# Curvature correction to ligand-limited growth per cycle

## Statement

In a cycle of atomic layer deposition a precursor adsorbs until the surface is saturated, and a co-reactant then converts the adsorbed layer into solid. Growth is *ligand-limited* when adsorption stops because the ligands that remain on the adsorbed molecules fill the available area.

Let each adsorbed molecule carry one metal atom and keep $z$ ligands. Let these ligands close-pack, with a fixed footprint $a$ each, on a surface that lies a height $d$ above the substrate. The *uptake* $\Gamma$ is the number of metal atoms bound in one cycle per unit area of substrate. The *growth per cycle* $g$ is the thickness added in one cycle. The index p marks the values on a plane. Under premises P1 to P5 below, three results hold.

**Uptake.** On a plane $\Gamma_\mathrm{p}=1/(za)$. Where the substrate has the principal curvatures $\kappa_1$ and $\kappa_2$, counted positive on a convex solid,

$$\frac{\Gamma}{\Gamma_\mathrm{p}}=(1+\kappa_1 d)(1+\kappa_2 d). \tag{1}$$

For a sphere, a wire and a cylindrical pore of radius $R$ this gives

$$\frac{\Gamma_\mathrm{sphere}}{\Gamma_\mathrm{p}}=\left(1+\frac dR\right)^2,\qquad \frac{\Gamma_\mathrm{wire}}{\Gamma_\mathrm{p}}=1+\frac dR,\qquad \frac{\Gamma_\mathrm{pore}}{\Gamma_\mathrm{p}}=1-\frac dR, \tag{2}$$

with $R>d$ in the pore.

**Growth per cycle.** Let $v$ be the volume of solid formed per metal atom, so that $g_\mathrm{p}=v\Gamma_\mathrm{p}$. Then

$$g_\mathrm{sphere}=\left[R^3+3g_\mathrm{p}(R+d)^2\right]^{1/3}-R, \tag{3a}$$

$$g_\mathrm{wire}=\sqrt{R^2+2g_\mathrm{p}(R+d)}-R, \tag{3b}$$

$$g_\mathrm{pore}=R-\sqrt{R^2-2g_\mathrm{p}(R-d)}. \tag{3c}$$

For large $R$ at fixed $d$ and $g_\mathrm{p}$, all three take the form

$$\frac{g}{g_\mathrm{p}}=1+(\kappa_1+\kappa_2)\,\delta+O(R^{-2}),\qquad \delta=d-\frac{g_\mathrm{p}}{2}. \tag{4}$$

The length that sets the first-order correction is thus $d$ for the uptake and $\delta$ for the thickness.

**Many cycles on a wire.** After $N\ge1$ cycles on a wire of initial radius $R_0$, the film thickness $t_N$ satisfies

$$t_N=Ng_\mathrm{p}+(1-\varepsilon)\,\delta\,\ln\frac{R_0+t_N+d}{R_0+d},\qquad 0<\varepsilon<\frac{g_\mathrm{p}^2}{12R_0^2}. \tag{5}$$

## Premises and conventions

**P1. Geometry.** The substrate is the surface of the solid at the start of the cycle, including any film deposited earlier. It is smooth, and its unit normal $\mathbf n$ points from the solid into the gas. Along a principal direction with unit tangent $\mathbf e_i$ and arc length $s_i$, the principal curvature $\kappa_i$ is defined by Rodrigues' formula with the sign

$$\frac{\partial\mathbf n}{\partial s_i}=\kappa_i\,\mathbf e_i,\qquad i=1,2. \tag{6}$$

The pair $(\kappa_1,\kappa_2)$ is therefore $(0,0)$ on a plane, $(1/R,\,1/R)$ on a sphere, $(1/R,\,0)$ on a wire and $(-1/R,\,0)$ in a pore. Wires and pores are straight, their ends are left out, and their cross-section is circular unless another is named.

**P2. Saturation by ligands.** The precursor reaches every part of the substrate, and anchoring groups are present in excess. Adsorption goes on until the ligand layer is full and then stops.

**P3. Fixed packing.** The ligands lie on the *ligand surface*, which is obtained by moving each point of the substrate a distance $d>0$ along $\mathbf n$. In a full layer each ligand occupies an area $a$ of that surface, its share of the gaps included. The quantities $z$, $a$ and $d$ are independent of curvature, and the number of ligands is treated as a continuous quantity.

**P4. No overlap.** Both factors $1+\kappa_i d$ are positive. The ligand layer meets neither another part of itself nor the layer on a neighbouring body. In a pore this requires $R>d$.

**P5. Conversion.** The co-reactant removes all remaining ligands and turns each adsorbed metal atom into a volume $v$ of dense solid, with $v$ independent of curvature. On a sphere, wire or pore the new solid forms a shell of uniform thickness, and the solid beneath it keeps its shape. The new surface again satisfies P1 to P4, with the same $z$, $a$ and $d$ from the first cycle on.

Equations (1) and (2) rest on P1 to P4. Equations (3) to (5) use P5 as well.

## Proof

### Step 1. Area of a parallel surface

Describe the substrate by a position vector $\mathbf x(u,w)$. The parallel surface at height $h$, with $0\le h\le d$, is

$$\mathbf y(u,w;h)=\mathbf x(u,w)+h\,\mathbf n(u,w).$$

At any point of a smooth surface the two principal directions can be taken orthogonal. Choose the coordinates so that at the point considered $\partial_u\mathbf x=\mathbf e_1$ and $\partial_w\mathbf x=\mathbf e_2$, with $\mathbf e_1\times\mathbf e_2=\mathbf n$. The substrate element there has the area $\mathrm dA=\mathrm du\,\mathrm dw$. Differentiating $\mathbf y$ and using (6) gives

$$\partial_u\mathbf y=(1+\kappa_1h)\,\mathbf e_1,\qquad \partial_w\mathbf y=(1+\kappa_2h)\,\mathbf e_2.$$

The two tangent vectors keep their directions, and each is stretched by its own factor. Each factor is linear in $h$, equals 1 at $h=0$ and is positive at $h=d$ by P4, so it is positive in between. The area element of the parallel surface is the modulus of the cross product of the tangent vectors times $\mathrm du\,\mathrm dw$:

$$\mathrm dA_h=(1+\kappa_1h)(1+\kappa_2h)\,\mathrm dA. \tag{7}$$

This is the local form of Steiner's formula for parallel surfaces.

### Step 2. Counting the ligands

By P4, each element $\mathrm dA$ of the substrate has its own element $\mathrm dA_d$ of the ligand surface, shared with no other. By P2 that element is full, and by P3 it then holds $\mathrm dA_d/a$ ligands. There are $z$ ligands to each metal atom, so the number of metal atoms bound to $\mathrm dA$ is

$$\Gamma\,\mathrm dA=\frac{\mathrm dA_d}{za}.$$

Inserting (7) with $h=d$ gives

$$\Gamma=\frac{(1+\kappa_1d)(1+\kappa_2d)}{za}.$$

On a plane both curvatures vanish and $\Gamma_\mathrm{p}=1/(za)$. Division by this value proves (1), and the curvatures listed in P1 turn (1) into (2). The footprint and the number of retained ligands cancel from the ratio, which leaves $d$ as its one molecular parameter.

The same factors follow from the total areas. Around a sphere the ligand surface has the area $4\pi(R+d)^2$, against $4\pi R^2$ for the substrate. Around a wire of length $\ell$ the areas are $2\pi(R+d)\ell$ and $2\pi R\ell$. In a pore the normal points towards the axis, and the areas are $2\pi(R-d)\ell$ and $2\pi R\ell$.

Equation (1) also covers a wire whose cross-section is any smooth convex curve of perimeter $P$. Here $\kappa_2=0$, and $\kappa_1$ is the rate at which the normal turns along the perimeter. The normal makes one full turn in a circuit, so $\oint\kappa_1\,\mathrm ds=2\pi$. The number of metal atoms bound per unit length is

$$\oint\Gamma\,\mathrm ds=\Gamma_\mathrm{p}\oint(1+\kappa_1d)\,\mathrm ds=\Gamma_\mathrm{p}\,(P+2\pi d). \tag{8}$$

The mean uptake on such a wire therefore equals that on a circular wire of the same perimeter, with $R=P/2\pi$.

### Step 3. From uptake to thickness

By P5 one cycle deposits the volume $v\Gamma$ per unit area of substrate. On a plane this volume forms a slab of thickness $g_\mathrm{p}=v\Gamma_\mathrm{p}$. On a curved substrate it fills the space between the parallel surfaces at $h=0$ and $h=g$.

Since $\partial_h\mathbf y=\mathbf n$ is a unit vector perpendicular to each parallel surface, the volume element is $\mathrm dA_h\,\mathrm dh$. Equation (7) applies throughout the shell as long as its two factors stay positive, which holds on a sphere and a wire, and in a pore for $g<R$. The volume of the shell per unit area of substrate is then

$$\int_0^g(1+\kappa_1h)(1+\kappa_2h)\,\mathrm dh=g+\frac{\kappa_1+\kappa_2}{2}\,g^2+\frac{\kappa_1\kappa_2}{3}\,g^3.$$

Equating this to $v\Gamma$ and using (1) gives the volume balance

$$g+\frac{\kappa_1+\kappa_2}{2}\,g^2+\frac{\kappa_1\kappa_2}{3}\,g^3=g_\mathrm{p}(1+\kappa_1d)(1+\kappa_2d). \tag{9}$$

**Sphere.** Put $\kappa_1=\kappa_2=1/R$ and multiply (9) by $3R^2$. The left side becomes $3R^2g+3Rg^2+g^3$, so that

$$(R+g)^3-R^3=3g_\mathrm{p}(R+d)^2.$$

The real root is (3a).

**Wire.** Put $\kappa_1=1/R$ and $\kappa_2=0$, and multiply by $2R$:

$$(R+g)^2-R^2=2g_\mathrm{p}(R+d). \tag{10}$$

The positive root is (3b).

**Pore.** Put $\kappa_1=-1/R$ and $\kappa_2=0$, and multiply by $2R$:

$$R^2-(R-g)^2=2g_\mathrm{p}(R-d).$$

The root with $g<R$ is (3c). It exists when the radicand is positive. The radicand can be written as $(R-g_\mathrm{p})^2+2g_\mathrm{p}\delta$, so $\delta>0$ is sufficient.

### Step 4. First order in the curvature

For the three shapes write $\kappa_1+\kappa_2=c/R$, with $c=2$ for the sphere, $c=1$ for the wire and $c=-1$ for the pore. The product $\kappa_1\kappa_2$ is either zero or $1/R^2$.

At $1/R=0$, equation (9) has the solution $g=g_\mathrm{p}$, and the derivative of its left side with respect to $g$ is 1. By the implicit function theorem, $g$ can be expanded as $g=g_\mathrm{p}+b/R+O(R^{-2})$. The terms of order $1/R$ in (9) give

$$b+\frac c2\,g_\mathrm{p}^2=c\,g_\mathrm{p}d,\qquad\text{so}\qquad b=c\,g_\mathrm{p}\left(d-\frac{g_\mathrm{p}}{2}\right)=c\,g_\mathrm{p}\delta.$$

This proves (4). The two parts of $\delta$ have separate origins. The term $d$ comes from the right side of (9), where the ligands are counted on a surface whose area differs from that of the substrate. The term $-g_\mathrm{p}/2$ comes from the left side, where the new solid is spread through a shell whose area also changes with height.

### Step 5. One cycle on a wire, without expansion

Let $m=R+g/2$ be the radius at the middle of the new shell. Equation (10) then reads

$$g\,m=g_\mathrm{p}(R+d). \tag{11}$$

Substitute $R=m-g/2$ on the right and collect the terms in $g$:

$$g\left(m+\frac{g_\mathrm{p}}{2}\right)=g_\mathrm{p}(m+d).$$

Because $m+g_\mathrm{p}/2=(m+d)-\delta$, division by $m+d$ gives

$$g-g_\mathrm{p}=\delta\,\frac{g}{m+d}. \tag{12}$$

The fraction on the right is positive. At every radius, growth on a wire is therefore faster than on a plane if $d>g_\mathrm{p}/2$, equal to it if $d=g_\mathrm{p}/2$, and slower if $d<g_\mathrm{p}/2$. The uptake exceeds the planar value in all three cases, by (2).

Equation (12) can also be written as $g_\mathrm{p}/g=1-\delta/(m+d)$. For $\delta>0$ each cycle adds more than $g_\mathrm{p}$ to the radius, so $m$ increases without bound. The growth per cycle then falls from cycle to cycle and tends to $g_\mathrm{p}$.

### Step 6. Summing the cycles

Let $R_k$ be the radius after $k$ cycles, and put $g_k=R_{k+1}-R_k$ and $m_k=(R_k+R_{k+1})/2$. By P5, equation (12) holds for every cycle. Summing it from $k=0$ to $N-1$, with $t_N=R_N-R_0$, gives

$$t_N-Ng_\mathrm{p}=\delta\sum_{k=0}^{N-1}\frac{g_k}{m_k+d}. \tag{13}$$

To evaluate the sum, define the positive numbers

$$L_k=\ln\frac{R_{k+1}+d}{R_k+d}.$$

Their sum telescopes to $\ln[(R_N+d)/(R_0+d)]$. Each term of the sum in (13) is a function of the corresponding $L_k$:

$$\frac{g_k}{m_k+d}=2\,\frac{(R_{k+1}+d)-(R_k+d)}{(R_{k+1}+d)+(R_k+d)}=2\,\frac{e^{L_k}-1}{e^{L_k}+1}=2\tanh\frac{L_k}{2}.$$

For $x>0$ the derivative of $\tanh x$ is $1-\tanh^2x<1$, so $\tanh x<x$. The derivative consequently exceeds $1-x^2$, and integration from zero gives $\tanh x>x-x^3/3$. With $x=L_k/2$ the two inequalities become

$$L_k\left(1-\frac{L_k^2}{12}\right)<\frac{g_k}{m_k+d}<L_k. \tag{14}$$

A bound on $L_k$ follows from $\ln(1+x)<x$, from (11) and from $m_k>R_0$:

$$L_k=\ln\left(1+\frac{g_k}{R_k+d}\right)<\frac{g_k}{R_k+d}=\frac{g_\mathrm{p}}{m_k}<\frac{g_\mathrm{p}}{R_0}.$$

By (14), each term of the sum therefore lies below $L_k$ by a fraction smaller than $g_\mathrm{p}^2/(12R_0^2)$. All terms are positive, so the whole sum lies below $\sum_kL_k$ by a fraction $\varepsilon$ that obeys the same bound. Inserting this in (13) proves (5).

For a given $\varepsilon$, equation (5) determines the thickness uniquely. The derivative of its right side with respect to $t_N$ is $(1-\varepsilon)\delta/(R_0+t_N+d)$, which is less than 1 because $\delta<d$. The excess over the planar thickness $Ng_\mathrm{p}$ is proportional to the logarithm of the ratio of the final to the initial radius of the ligand surface, up to the factor $1-\varepsilon$.

## Numerical illustration: tetrakis(dimethylamido)hafnium on a silicon nanowire

Take a silicon nanowire of radius $R_0$ = 3 nm, measured to the surface on which the first cycle starts. It is coated in $N$ = 50 cycles of tetrakis(dimethylamido)hafnium and water, with the net reaction

$$\mathrm{Hf[N(CH_3)_2]_4+2\,H_2O\rightarrow HfO_2+4\,HN(CH_3)_2}.$$

The model applies P1 to P5 with four assumed parameters, and all results below are those of this model:

- $z$ = 2 dimethylamido ligands retained per hafnium atom;
- a footprint $a$ = 0.25 nm² per ligand;
- a height $d$ = 0.4 nm of the ligand surface;
- a volume $v$ = 0.035 nm³ per formula unit of HfO₂.

On a plane these give $\Gamma_\mathrm{p}$ = 2 hafnium atoms per nm² and $g_\mathrm{p}$ = 0.0700 nm. Hence $\delta$ = 0.365 nm, which is positive.

**First cycle.** The table gives the uptake from (2) and the growth per cycle from (3a) to (3c). Its last column is the first-order form (4). A sphere and a pore of the same radius stand beside the wire for comparison.

| Shape | $\Gamma/\Gamma_\mathrm{p}$ | $g$ (nm) | $g/g_\mathrm{p}$ | $1+(\kappa_1+\kappa_2)\delta$ |
|---|---|---|---|---|
| Plane | 1 | 0.0700 | 1 | 1 |
| Wire | 1.133 | 0.0783 | 1.119 | 1.122 |
| Sphere | 1.284 | 0.0873 | 1.248 | 1.243 |
| Pore | 0.867 | 0.0613 | 0.876 | 0.878 |

By (8), the wire binds 42.7 hafnium atoms per nanometre of length, where the planar uptake applied to its circumference would give 37.7. The uptake is raised by 13.3 %. The growth per cycle is raised by the smaller amount of 11.9 %, because the oxide is spread through a shell whose mean circumference exceeds that of the wire.

The full growth per cycle (3a) to (3c) is compared with its first-order form (4) in the figure, which shows $g/g_\mathrm{p}$ against the radius $R$ at fixed $d$ = 0.4 nm and $g_\mathrm{p}$ = 0.0700 nm. Growth is faster than on a plane for the sphere and the wire and slower in the pore, and all three approach the planar value as $R$ increases. The first-order form follows the full result closely at the tabulated radius of 3 nm and above, and departs from it appreciably only where $R$ is no more than a few times $d$.

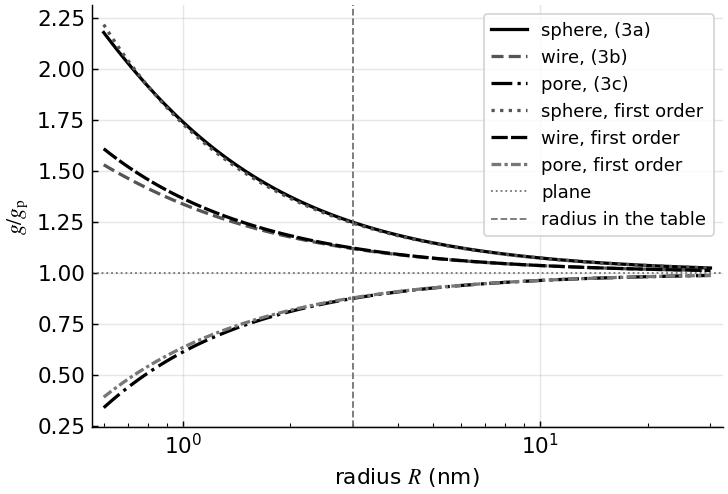

**All cycles.** The bound in (5) is $\varepsilon$ < 4.5 × 10⁻⁵. Solving (5) with $\varepsilon=0$ gives $t_N$ = 3.772 nm, and applying (3b) cycle by cycle gives 3.772 nm. The same number of cycles deposits 3.500 nm on a plane.

The coated wire has the radius $R_N$ = 6.77 nm. In an array of parallel wires, P4 is met throughout if the axes are more than $2(R_N+d)$ = 14.3 nm apart. At the final radius the growth per cycle has fallen from 0.0783 nm to 0.0737 nm, still above the planar value. The film on the wire is thicker than the film on the plane by 0.272 nm, or 7.8 %.